Ramp-rate triggering of a grounded-gate transistor

A rising drain voltage pulls up the body of an NMOS transistor through the drain–body capacitance, while the body tie draws it back toward ground. This page derives the resulting body voltage, the condition on the slope and height of a drain ramp for the body–source junction to turn on, and the smallest slope that meets the condition. It ends with numbers for a model body-tied silicon-on-insulator (SOI) transistor.

1. Premises and conventions

The transistor has an n-type source, an n-type drain and a neutral p-type body between them, in a silicon film on a buried insulator. The gate, the source and the substrate under the buried insulator are grounded, and all voltages are measured from this ground. The drain voltage is V_D(t) and the body voltage is V_B(t). A positive V_B forward-biases the body–source junction, which is the base–emitter junction of the lateral n-p-n transistor formed by drain, body and source.

P1. The neutral body is one equipotential node.

P2. The body tie is a linear resistor R between the body and ground, with R positive and finite.

P3. The body has constant positive capacitances C_d to the drain, C_s to the source, C_g to the gate and C_box to the substrate. The last three end on ground, so we combine them and define the total body capacitance C_t:

    C_0 = C_s + C_g + C_box,    C_t = C_d + C_0.    (1)

P4. The body–source junction is a threshold element with a fixed turn-on voltage V_on > 0. Until V_B reaches V_on, the tie is the single conducting path to the body, and the model contains no channel current, junction leakage or impact ionisation. "Triggering" and "turn-on" both mean that V_B reaches V_on.

P5. For t ≤ 0 the device is at rest, with V_D = V_B = 0. An ideal voltage source then applies a ramp of finite slope s > 0 and height V0 > 0:

    V_D = s t    for 0 ≤ t ≤ t_r,
    V_D = V0     for t > t_r,    (2)

where t_r = V0/s is the rise time.

The results hold under P1 to P5, from t = 0 up to the first instant at which V_B = V_on. If there is no such instant, they hold for all times.

2. The equation of the body node

Let Q be the charge on the body-side plates of the four capacitors, counted from its value at rest. Each capacitor contributes its capacitance times the voltage of the body relative to the opposite plate. By P1 all four see the same V_B, and by P3

    Q = C_d (V_B − V_D) + C_0 V_B = C_t V_B − C_d V_D.    (3)

By P2 a current V_B/R flows from the body to ground. By P4 no other conduction current enters or leaves the body, so conservation of charge gives

    dQ/dt = −V_B/R.    (4)

The capacitances are constant. Differentiating (3) and inserting the result in (4) therefore gives

    C_t dV_B/dt + V_B/R = C_d dV_D/dt.    (5)

The right side acts as a current source that feeds R and C_t in parallel. The drain capacitance appears on both sides, because the voltage across it depends on both V_D and V_B. It sets the strength of the drive, and it is also part of the capacitance that has to be charged.

We define the body time constant τ and the coupling ratio κ by

    τ = R C_t,    κ = C_d/C_t.    (6)

Since C_d and C_0 are positive, 0 < κ < 1.

Equation (5) describes the device up to turn-on, but as a linear equation it has a solution for all times. We call that solution u(t). Dividing (5) by C_t, it is defined by

    du/dt + u/τ = κ dV_D/dt,    u(0) = 0.    (7)

The body voltage equals u until u first reaches V_on. The function u is continuous and starts below V_on. Hence the junction turns on if and only if u is at least V_on at some time, and the question of triggering reduces to finding the largest value of u. A value of u above V_on is not a body voltage of the device. It shows that the threshold was crossed earlier.

3. Solution for the ramp

Multiply (7) by the integrating factor exp(t/τ). The left side becomes a derivative:

    d/dt [u exp(t/τ)] = κ exp(t/τ) dV_D/dt.

Integrate from 0 to t, use u(0) = 0, and multiply by exp(−t/τ):

    u(t) = κ ∫ from 0 to t of exp[−(t − t′)/τ] (dV_D/dt′) dt′.    (8)

This step did not use the shape of the ramp, so (8) holds for any continuous, piecewise smooth drain waveform that starts from rest. Each increment of drain voltage adds κ times that increment to u, and the contribution then decays with time constant τ.

During the ramp, dV_D/dt′ = s. The integral of the exponential from 0 to t is τ [1 − exp(−t/τ)], and κτ = R C_d by (6). Thus

    u(t) = s R C_d [1 − exp(−t/τ)]    for 0 ≤ t ≤ t_r.    (9)

Its derivative is

    du/dt = κ s exp(−t/τ),

which is positive. The body starts with the slope κs of a capacitive divider. It then bends toward the level s R C_d, at which the tie would carry the whole drive current s C_d.

After the ramp, dV_D/dt′ = 0, so the integral in (8) stops at t_r. Writing exp[−(t − t′)/τ] as the product of exp[−(t − t_r)/τ] and exp[−(t_r − t′)/τ], we obtain

    u(t) = u(t_r) exp[−(t − t_r)/τ]    for t ≥ t_r.    (10)

So u rises strictly until the end of the ramp and falls strictly afterward. Its maximum u_pk lies at t = t_r. Inserting t_r = V0/s and τ = R C_t in (9) gives

    u_pk = s R C_d [1 − exp(−V0/(s R C_t))].    (11)

We can also check which junction is driven forward. Integrating (7) from 0 to t gives

    u(t) = κ V_D(t) − (1/τ) ∫ from 0 to t of u(t′) dt′.    (12)

By (9) and (10), u is positive for t > 0, so u < κ V_D < V_D. The body stays below the drain, and the drain–body junction is reverse-biased throughout. The junction that can turn on is the one to the source.

4. The triggering condition

By Section 2, turn-on occurs if and only if u_pk ≥ V_on. With (11), a drain ramp of slope s and height V0 turns on the body junction if and only if

    s R C_d [1 − exp(−V0/(s R C_t))] ≥ V_on.    (13)

When the two sides are equal, the threshold is reached at the end of the ramp. When the left side is larger, it is reached before the end.

The slope appears twice in (13), with opposing effects. A steeper ramp raises the drive current in the prefactor, but it shortens the time for which that current flows. To see which effect wins, introduce the rise time in units of the body time constant,

    x = t_r/τ = V0/(s R C_t).    (14)

Then s R C_d = κ V0/x, and (11) becomes

    u_pk = κ V0 f(x),    f(x) = [1 − exp(−x)]/x.    (15)

The function f has the integral form

    f(x) = ∫ from 0 to 1 of exp(−xη) dη,    (16)

as direct integration over η confirms. For each η > 0 the integrand decreases strictly with x, so f decreases strictly. The integrand tends to 1 as x → 0, so f → 1 in that limit. By (15), f < 1/x, so f → 0 as x → ∞. Being continuous, f takes each value between 0 and 1 once as x runs over the positive numbers.

At fixed V0, R and capacitances, a larger slope means a smaller x and hence a larger u_pk. The gain in drive current wins: if a given slope triggers the device, every steeper ramp of the same height does so too.

The factor f has a meaning in terms of charge. For a ramp that does not trigger before its end, the charge that has passed through the tie by the time t_r is the integral of u/R. From (12) and (15) it is

    Q_tie = C_d V0 − C_t u_pk = C_d V0 [1 − f(x)].    (17)

The drive current delivers a total charge C_d V0 whatever the slope. The fraction 1 − f leaves through the tie during the ramp, and the fraction f remains to raise the body voltage.

5. A minimum height and a minimum slope

Since f < 1 for every positive x, equation (15) gives

    u_pk < κ V0 = V0 C_d/C_t.    (18)

The peak approaches this ceiling as s → ∞, where x → 0 and the charge lost through the tie tends to zero. No finite slope reaches it. Therefore no slope suffices if

    V0 C_d/C_t ≤ V_on.    (19)

The case of equality is included because the inequality in (18) is strict. In terms of the drain voltage, triggering requires V0 > V_min, where

    V_min = V_on C_t/C_d.    (20)

This minimum height does not contain R.

A second bound follows from (11), in which the square bracket is less than 1. It gives u_pk < s R C_d, so triggering also requires s > s_∞, where

    s_∞ = V_on/(R C_d).    (21)

This minimum slope does not contain C_0. The subscript refers to V0 → ∞, the limit in which the bracket tends to 1. By (6), (20) and (21) the two thresholds are related through

    V_min = s_∞ τ.    (22)

Each of the conditions V0 > V_min and s > s_∞ is necessary. The next section gives the condition that is also sufficient.

6. The critical slope

Measure the ramp height in units of its minimum:

    b = V0/V_min = κ V0/V_on.    (23)

With (15), the triggering condition (13) reads f(x) ≥ 1/b. Take b > 1, so that 1/b lies between 0 and 1. By Section 4 there is then one positive number x_c with

    f(x_c) = 1/b,    (24)

and the condition is equivalent to x ≤ x_c. By (14) this is s ≥ s_c, with the critical slope

    s_c = V0/(τ x_c) = s_∞ b/x_c.    (25)

The second form uses V0 = b V_min and (22). Equivalently, the rise time must be no longer than τ x_c. A finite critical slope thus exists for every V0 > V_min, and (19) covers all the heights for which no slope suffices.

To solve (24), multiply it by b x_c:

    b [1 − exp(−x_c)] = x_c.    (26)

Put y = x_c − b. Then (26) becomes −b exp(−b) exp(−y) = y, or

    y exp(y) = −b exp(−b).    (27)

The function y exp(y) has derivative (1 + y) exp(y). It falls from 0 to −1/e as y runs from −∞ to −1, and it rises from −1/e back to 0 as y runs from −1 to 0. The right side of (27) is the value of this function at y = −b, which is below −1, so that value lies strictly between −1/e and 0. Equation (27) therefore has two real solutions, one on each side of −1.

The solution below −1 is y = −b. It corresponds to x_c = 0 and was introduced when we multiplied by x_c. It does not solve (24), because f tends to 1 there and 1/b < 1. The solution we need lies between −1 and 0. By definition it is W₀(−b exp(−b)), where W₀ is the principal branch of the Lambert function, the inverse of y exp(y) for y ≥ −1. Hence

    x_c = b + W₀(−b exp(−b)),    (28)

    s_c = [V_on/(R C_d)] · b/[b + W₀(−b exp(−b))].    (29)

Bounds on s_c follow without evaluating W₀. Since −1 < y < 0, we have b − 1 < x_c < b. Putting x_c > b − 1 in (25) gives an upper bound. For a lower bound, use (26) to rewrite (25) as s_c = s_∞/[1 − exp(−x_c)], and put in x_c < b. Together,

    s_∞/[1 − exp(−b)] < s_c < s_∞ b/(b − 1).    (30)

The lower bound exceeds s_∞, so there is a range of slopes above s_∞ that fail to trigger even though V0 > V_min. The two necessary conditions of Section 5 are therefore not sufficient together. Any slope at or above the upper bound does trigger. Rearranging s ≥ s_∞ b/(b − 1) gives the sufficient condition

    s_∞/s + V_min/V0 ≤ 1.    (31)

For a tall ramp, b → ∞, both bounds in (30) tend to s_∞, and so does s_c. For a ramp just above the minimum height, b → 1 and x_c → 0. The expansion 1/f(x) = 1 + x/2 + O(x²) turns (24) into b − 1 = x_c/2 + O(x_c²). To leading order x_c = 2(b − 1), and (25) gives

    s_c ≈ s_∞/[2(b − 1)]    as b → 1 from above.    (32)

The critical slope thus diverges as the height falls to V_min.

7. Time and drain voltage at turn-on

Suppose that (13) holds. The turn-on time t_on is then no later than t_r, and it follows from (9) with u = V_on. Define z = s_∞/s, which lies between 0 and 1 because s > s_∞. Dividing (9) by s R C_d gives 1 − exp(−t_on/τ) = z, so

    t_on = −τ ln(1 − z).    (33)

The drain voltage at that instant is V_trig = s t_on. By (22), s τ = V_min/z, and therefore

    V_trig = −(V_min/z) ln(1 − z) = V_min (1 + z/2 + z²/3 + …).    (34)

The last form is the power series of the logarithm, which converges for z < 1. All its coefficients are positive, so V_trig increases with z and decreases with s. It tends to V_min as s → ∞. At s = s_c turn-on occurs at the end of the ramp, so V_trig = V0.

The height V0 does not appear in (34), since the body voltage at a given time depends on the drain waveform up to that time alone. The height decides whether the ramp gets as far as V_trig. Thus (13) is equivalent to the pair of conditions s > s_∞ and V0 ≥ V_trig.

8. Dependence on the tie and on the capacitances

In (11) the slope and the tie resistance occur as the product sR. Halving R therefore has the same effect on the peak as halving s, and it doubles the critical slope. For a given ramp with b > 1, the condition x ≤ x_c can be solved for the resistance. The device triggers if and only if R ≥ R_c, where

    R_c = V0/(s C_t x_c).    (35)

Here x_c is independent of R, because b is. A lower tie resistance raises s_c but leaves V_min unchanged, so a sufficiently steep ramp of the same height still triggers the device.

Capacitance from body to ground acts differently. Raising C_0 at fixed C_d and R leaves s_∞ unchanged and raises V_min. By (1) and (19), it rules out triggering at every slope once

    C_0 ≥ C_d (V0/V_on − 1).    (36)

9. Other rising waveforms

Replace the ramp in P5 by any continuous, piecewise smooth waveform that starts from rest, satisfies 0 ≤ dV_D/dt ≤ s, and does not exceed V0. We show that its response cannot exceed the peak (11) of the linear ramp.

Fix a time t, and let θ = t − t′ be the time counted backward from it. Let g(θ) be the drain slope at time t − θ, with g = 0 for θ > t. Equation (8) becomes

    u(t) = κ ∫ from 0 to ∞ of exp(−θ/τ) g(θ) dθ.    (37)

The conditions on the waveform say that 0 ≤ g ≤ s and that the integral of g, which equals V_D(t), is at most V0. For the linear ramp observed at its end, the corresponding function g_r(θ) equals s for θ < t_r and 0 for θ > t_r, with t_r = V0/s as before. Its integral is V0.

Now consider the product

    [exp(−θ/τ) − exp(−t_r/τ)] [g_r(θ) − g(θ)].

For θ < t_r neither factor is negative, and for θ > t_r neither is positive. The product is thus nonnegative for all θ. Integrating it over θ, multiplying by κ and using (37) for both waveforms gives

    u_pk − u(t) ≥ κ exp(−t_r/τ) [V0 − V_D(t)] ≥ 0.    (38)

So if (13) fails, no waveform of this class turns the junction on. Condition (13) is necessary for the whole class, and it is sufficient for the linear ramp.

One member of the class is the exponential edge V_D = V0 [1 − exp(−t/t_r)]. Its slope is largest at t = 0, where it equals s. Inserting its derivative in (8) and integrating gives, for x ≠ 1,

    u(t) = κ V0 [exp(−t/τ) − exp(−t/t_r)]/(1 − x).    (39)

This function is positive for t > 0 and vanishes at t = 0 and as t → ∞. Its derivative is zero where exp(−t/t_r) = x exp(−t/τ), which happens at the single time t = t_r ln(1/x)/(1 − x). At that time the square bracket in (39) equals (1 − x) exp(−t/τ), and exp(−t/τ) = x^(x/(1 − x)). The peak for the exponential edge is therefore

    u_exp = κ V0 x^(x/(1 − x)).    (40)

The illustration below includes a case in which this peak stays under V_on although (13) holds.

10. Numerical illustration: a body-tied SOI NMOS

We take a model device whose neutral body is a rectangular block, with an assumed width Z = 10 µm along the gate, an assumed length L = 100 nm from source side to drain side, and an assumed height H = 100 nm. Each capacitance is that of parallel plates covering one face of the block, without fringing fields.

In keeping with P3, the depletion layers have fixed thicknesses. These are assumed to be d_d = 80 nm toward the drain, d_s = 40 nm toward the source and d_g = 40 nm under the gate. The gate dielectric has an assumed thickness d_ox = 5 nm and the buried insulator an assumed thickness d_box = 200 nm, both with an assumed relative permittivity ε_ox = 4. For silicon we use the static dielectric constant ε_Si = 11.7 (compiled value, Ioffe Institute). The tie has an assumed resistance R = 100 kΩ, and the assumed turn-on voltage is V_on = 0.7 V. All results below belong to this model.

With ε₀ the vacuum permittivity, and with the gate dielectric in series with the depletion layer beneath it, the capacitances are

    C_d = ε₀ ε_Si Z H/d_d = 1.29 fF,
    C_s = ε₀ ε_Si Z H/d_s = 2.59 fF,
    C_g = ε₀ Z L/(d_ox/ε_ox + d_g/ε_Si) = 1.90 fF,
    C_box = ε₀ ε_ox Z L/d_box = 0.177 fF.

Equation (1) gives C_0 = 4.66 fF and C_t = 5.96 fF. By (6), the coupling ratio is κ = 0.217 and the time constant is τ = 0.596 ns. The thresholds (20) and (21) are

    V_min = 3.22 V,    s_∞ = 5.41 V/ns.

Let the leading edge of an electrostatic discharge be represented by a drain ramp of height V0 = 5 V. The ceiling (18) is κ V0 = 1.09 V, which exceeds V_on, so a critical slope exists. The height ratio is b = 1.55, and (28) gives x_c = 0.955. From (29),

    s_c = 8.79 V/ns.

The ramp triggers the device if its rise time is at most 0.569 ns. The critical slope lies between the bounds (30), which are 6.86 V/ns and 15.2 V/ns.

The table evaluates (14) and (11) for five slopes at this height.

    s (V/ns) | t_r (ns) | x | s R C_d (V) | u_pk (V) | turn-on
    2 | 2.50 | 4.20 | 0.259 | 0.255 | no
    7 | 0.714 | 1.20 | 0.906 | 0.633 | no
    10 | 0.500 | 0.839 | 1.29 | 0.735 | yes
    20 | 0.250 | 0.420 | 2.59 | 0.887 | yes
    100 | 0.0500 | 0.0839 | 12.9 | 1.04 | yes

The first ramp fails because its slope is below s_∞. The second satisfies both s > s_∞ and V0 > V_min, and it still fails: it ends while the body is at 0.633 V, short of V_on. In the last row the peak has reached 96 percent of the ceiling.

For the ramp of 10 V/ns, equations (33) and (34) give turn-on at t_on = 0.463 ns, with the drain at V_trig = 4.63 V. At 100 V/ns, turn-on comes at 33.1 ps and 3.31 V, closer to V_min. An exponential edge of the same height with an initial slope of 10 V/ns gives a peak of 0.435 V by (40). It does not trigger the device, although the linear ramp with that slope does.

To keep the junction off during the ramp of 20 V/ns, the tie resistance must be below R_c = 43.9 kΩ, by (35). To keep it off at every slope for this height, (36) requires C_0 to be at least 7.95 fF, which is 3.29 fF more than the model has. With the original capacitances and the height lowered to 3 V, the ceiling is 0.652 V. This is below V_on, so by (19) no slope turns the junction on.

The critical slope climbs steeply as the ramp height falls toward V_min = 3.22 V, and for tall ramps it levels off at s_∞ = 5.41 V/ns. The plot shows s_c from (29) and its two bounds (30) against V0, with R = 100 kΩ, V_on = 0.7 V and the original capacitances held fixed. Ramps on or above the curve of s_c trigger the device, while those between this curve and the line s_∞ fail although they meet both necessary conditions of Section 5.

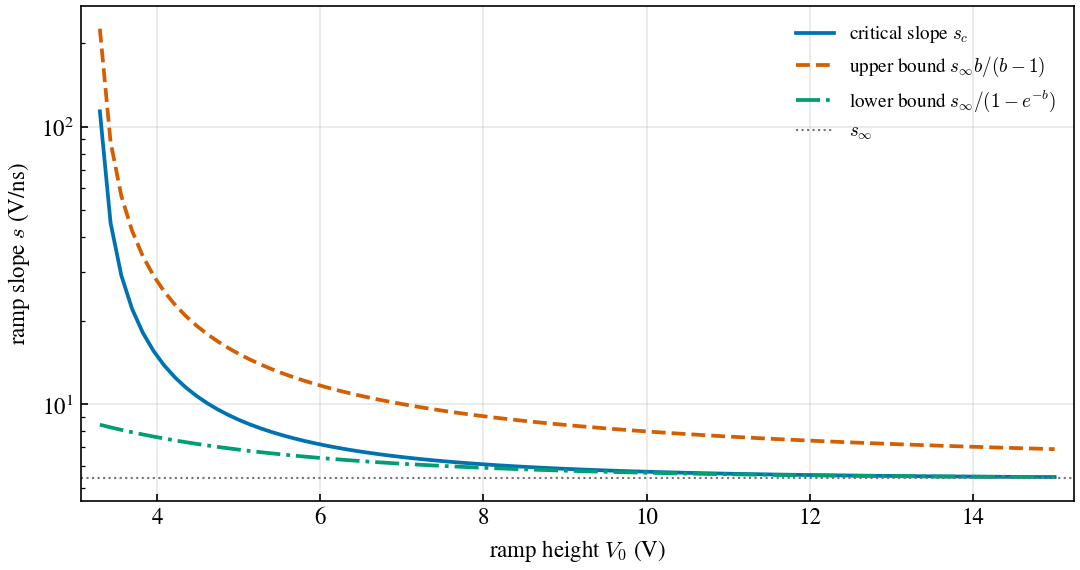

